# The sign of thermal expansion and a mean that hides it

## Model and conventions

Silicon is treated as a cubic crystal at zero pressure with linear expansion coefficient $\alpha=(1/L)(\partial L/\partial T)_P$. Mode $i$ has angular frequency $\omega_i(V)$, heat capacity $C_i$ at constant volume, and Grüneisen parameter

$$\gamma_i=-\frac{d\ln\omega_i}{d\ln V}.$$

A negative $\gamma_i$ therefore means that the mode stiffens when the crystal expands. $B$ is the isothermal bulk modulus, and $V$ is the volume whose modes are summed.

The primitive cell holds two atoms and thus $N=6$ modes. The model sorts them into two groups and gives each group one frequency:

| Group | Modes per cell | $\Theta=\hbar\omega/k_B$ (K), assumed | $\gamma$, assumed |
|---|---|---|---|
| T: transverse acoustic | $n_T=2$ | 200 | −0.47 |
| O: all others | $n_O=4$ | 600 | 1.1 |

The cell volume is an assumed 0.04 nm³. The compiled elastic constants $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $B=(C_{11}+2C_{12})/3=$ 97.8 GPa, which the model uses as its isothermal modulus. In the numerical work $B$, $V$, $\Theta$ and $\gamma$ are held constant as the temperature changes.

With $x=\Theta/T$, each mode has the heat capacity $k_B c(x)$, where

$$c(x)=\frac{x^2e^x}{(e^x-1)^2}=\frac{(x/2)^2}{\sinh^2(x/2)}.$$

The task is to find $\alpha$ at 120 K and the temperature $T>0$ at which it changes sign.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

> The expansion coefficient is a sum over modes,
>
> $$\alpha=\frac{1}{3BV}\sum_i\gamma_iC_i. \tag{W1}$$
>
> Replace the mode parameters by their mean,
>
> $$\sum_i\gamma_iC_i=\bar\gamma\sum_iC_i,\qquad \bar\gamma=\frac1N\sum_i\gamma_i. \tag{W2}$$
>
> For the two groups, $\bar\gamma=(2\gamma_T+4\gamma_O)/6=$ 0.577. The total heat capacity per cell at 120 K is 2.28 $k_B$. Hence
>
> $$\alpha=\frac{\bar\gamma\,C_V}{3BV}, \tag{W3}$$
>
> which gives 1.54 ppm/K. Since $\bar\gamma>0$ and $C_V>0$ at every $T>0$, the crystal expands on heating at every temperature, and there is no sign change.

## The symptom

Formula (W3) is a constant times a positive function of temperature. It cannot change sign at any $T>0$, whatever values the mode parameters take. It therefore cannot yield the sign change that the task asks for, and no adjustment of $\bar\gamma$ to another nonzero value can mend this.

The low-temperature limit exposes the same fault within the model. The Maxwell relation $(\partial P/\partial T)_V=(\partial S/\partial V)_T$ links expansion to the volume dependence of the entropy $S$. For $T\to0$,

$$\frac{c_O}{c_T}\to\left(\frac{\Theta_O}{\Theta_T}\right)^2e^{-(\Theta_O-\Theta_T)/T}\to0,$$

so the T modes dominate the thermal response. Because $\gamma_T<0$, an increase in volume raises their frequency and lowers their entropy. Hence $(\partial S/\partial V)_T<0$, and with $B>0$ the crystal must contract on heating. Formula (W3) gives expansion there.

## The faulty line

Line (W1) is correct; line (W2) is not. To see what it drops, write $\bar C=(1/N)\sum_iC_i$. Then

$$\sum_i\gamma_iC_i=N\bar\gamma\bar C+\sum_i(\gamma_i-\bar\gamma)(C_i-\bar C). \tag{1}$$

Line (W2) keeps the first term and discards the second, which is $N$ times the covariance of $\gamma_i$ and $C_i$ over the modes. The step is valid when that covariance vanishes, for instance when all $C_i$ are equal. Here the T modes have both the lower $\gamma$ and the larger heat capacity, so the covariance is negative.

A mean Grüneisen parameter that reproduces the sum must be weighted by heat capacity:

$$\gamma_{\rm th}(T)=\frac{\sum_i\gamma_iC_i}{\sum_iC_i},\qquad \alpha=\frac{\gamma_{\rm th}(T)\,C_V}{3BV}. \tag{2}$$

Its weights change with temperature, and this lets its sign change even though every $\gamma_i$ is fixed.

## The mended derivation

### From free energy to the mode sum

In the quasi-harmonic approximation, the modes are independent harmonic oscillators at each volume, and their frequencies depend on $V$ alone. With static lattice energy $U_0(V)$, the Helmholtz free energy is

$$F=U_0(V)+\sum_i\left[\frac{\hbar\omega_i}{2}+k_BT\ln\!\left(1-e^{-\hbar\omega_i/k_BT}\right)\right].$$

The derivative of the bracket with respect to $\omega_i$ is $E_i/\omega_i$, where

$$E_i=\hbar\omega_i\left[\frac12+\frac{1}{e^{\hbar\omega_i/k_BT}-1}\right]$$

is the mean energy of the mode. Since $d\omega_i/dV=-\gamma_i\omega_i/V$, the pressure is

$$P=-\left(\frac{\partial F}{\partial V}\right)_T=-\frac{dU_0}{dV}+\frac1V\sum_i\gamma_iE_i. \tag{3}$$

At fixed volume $\gamma_i$ is constant, and $(\partial E_i/\partial T)_V=C_i$. Therefore

$$\left(\frac{\partial P}{\partial T}\right)_V=\frac1V\sum_i\gamma_iC_i. \tag{4}$$

Each $\gamma_i$ is now multiplied by the heat capacity of its own mode. The condition of constant pressure gives

$$\frac1V\left(\frac{\partial V}{\partial T}\right)_P=\frac1B\left(\frac{\partial P}{\partial T}\right)_V,\qquad B=-V\left(\frac{\partial P}{\partial V}\right)_T.$$

A cubic crystal expands equally along its three axes, so $\alpha$ is one third of the volume coefficient:

$$\boxed{\alpha=\frac{1}{3BV}\sum_i\gamma_iC_i} \tag{5}$$

At $T>0$ it vanishes where the positive and negative parts of the sum have equal magnitudes.

### The sign change in the two-group model

For the two groups, equation (5) becomes

$$\alpha=\frac{k_B}{3BV}\left(n_T\gamma_Tc_T+n_O\gamma_Oc_O\right). \tag{6}$$

With $\gamma_T<0<\gamma_O$, the zero condition is

$$\frac{c_O}{c_T}=\rho,\qquad \rho=-\frac{n_T\gamma_T}{n_O\gamma_O}. \tag{7}$$

The number of solutions follows from the temperature dependence of the left side. Differentiating $c(x)$ at fixed $\Theta$ gives

$$\frac{d\ln c}{d\ln T}=x\coth\frac x2-2.$$

The function $y\coth y$ has the derivative $(\sinh2y-2y)/(2\sinh^2y)$, which is positive for $y>0$. Since $x_O>x_T$, it follows that

$$\frac{d}{d\ln T}\ln\frac{c_O}{c_T}=x_O\coth\frac{x_O}{2}-x_T\coth\frac{x_T}{2}>0.$$

The ratio thus rises steadily from 0 at $T\to0$ to 1 at $T\to\infty$. There is one zero at finite $T>0$ if $\rho<1$, and none if $\rho\ge1$.

The condition $\rho<1$ is equivalent to $n_T\gamma_T+n_O\gamma_O>0$, that is, to $\bar\gamma>0$. The positive unweighted mean, which the wrong attempt took as proof that no sign change occurs, is in this model the condition for one. It fixes the sign of $\alpha$ in the high-temperature limit, while $\gamma_T$ fixes the sign in the low-temperature limit.

For the assumed parameters, $\rho=$ 0.214, and equation (7) gives a zero at 119.9 K. The parameters were chosen to place the zero within 1 K of 120 K, so its position is a calibration of the model and not a prediction for silicon.

## The size of the error

Let $\alpha_w$ denote the wrong result (W3). Subtracting equation (6) from it gives

$$\alpha_w-\alpha=\frac{k_B}{3BV}\,\frac{n_Tn_O}{N}\,(\gamma_O-\gamma_T)(c_T-c_O). \tag{8}$$

Both brackets are positive at every finite $T>0$, so the slip overstates the expansion coefficient throughout that range. The model gives:

| $T$ (K) | $\gamma_{\rm th}$ | $\alpha$ (ppm/K) | $\alpha_w$ (ppm/K) | $\alpha_w-\alpha$ (ppm/K) |
|---|---|---|---|---|
| 60 | -0.437 | -0.448 | 0.590 | 1.038 |
| 120 | 0.001 | 0.002 | 1.545 | 1.543 |
| 293 | 0.468 | 2.627 | 3.239 | 0.613 |
| 600 | 0.551 | 3.668 | 3.841 | 0.173 |

At 120 K nearly the whole of $\alpha_w$ is error. The error of 1.54 ppm/K equals 59 % of the compiled expansion coefficient of silicon at 293 K, 2.6 ppm/K (Kaye and Laby Online). At 60 K the slip also reverses the sign.

At high temperature $c(x)=1-x^2/12+\dots$, and the leading term of equation (8) is

$$\alpha_w-\alpha\simeq\frac{k_B}{36BV}\,\frac{n_Tn_O}{N}\,(\gamma_O-\gamma_T)\,\frac{\Theta_O^2-\Theta_T^2}{T^2}.$$

The error fades as $T^{-2}$ because the heat capacities become equal. Agreement between the two formulas at high temperature is therefore no test of the averaging step near the expansion zero.

The linear expansion coefficient is plotted against temperature as given by equation (6) and by the wrong formula (W3), with $\Theta$, $\gamma$, $B$ and $V$ of the two-group model held at the values above. The mode sum $\alpha$ first dips below zero and changes sign at 119.9 K, whereas $\alpha_w$ never becomes negative. Towards high temperature the two curves draw together.

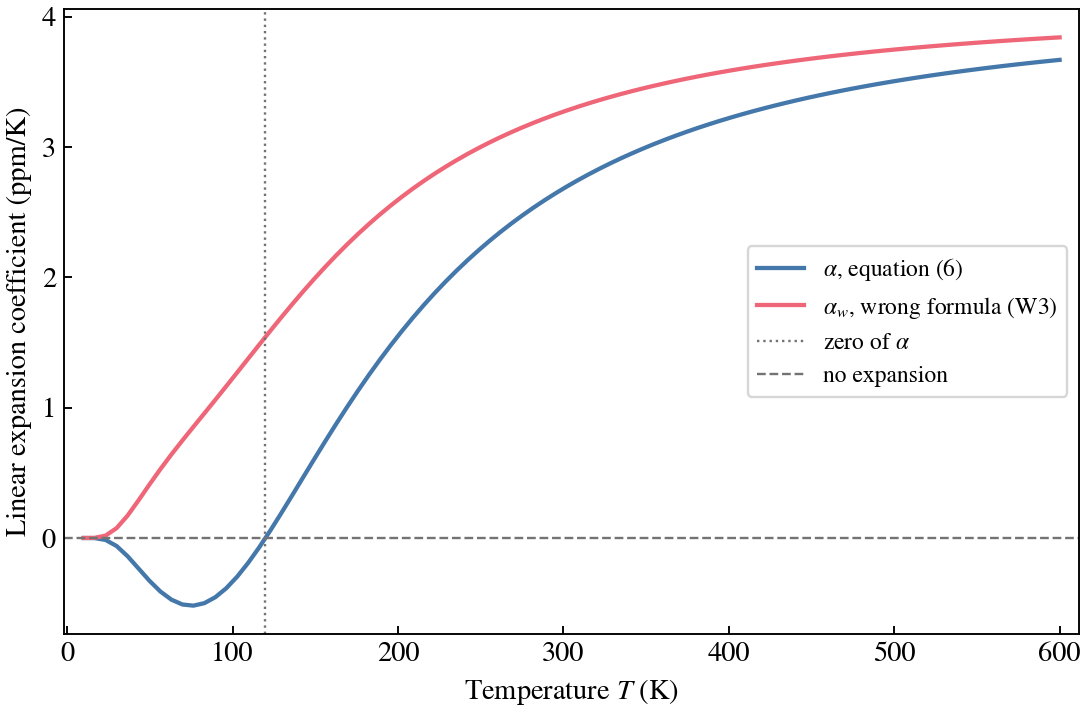

The error can also be expressed as a length. Consider a wafer of diameter $D=$ 300 mm at $T_a=$ 100 K, heated without constraint to $T_b=$ 120 K. To first order in the strain, integrating equation (6) gives

$$\Delta D=\frac{Dk_B}{3BV}\sum_{j=T,O}n_j\gamma_j\Theta_j\left[\frac{1}{e^{\Theta_j/T_b}-1}-\frac{1}{e^{\Theta_j/T_a}-1}\right].$$

The result is −1.06 µm: the model wafer shrinks as it warms. Replacing both $\gamma_j$ by $\bar\gamma$ gives 8.31 µm, a growth. The slip thus introduces an error of 9.37 µm in the diameter change and gives it the wrong sign.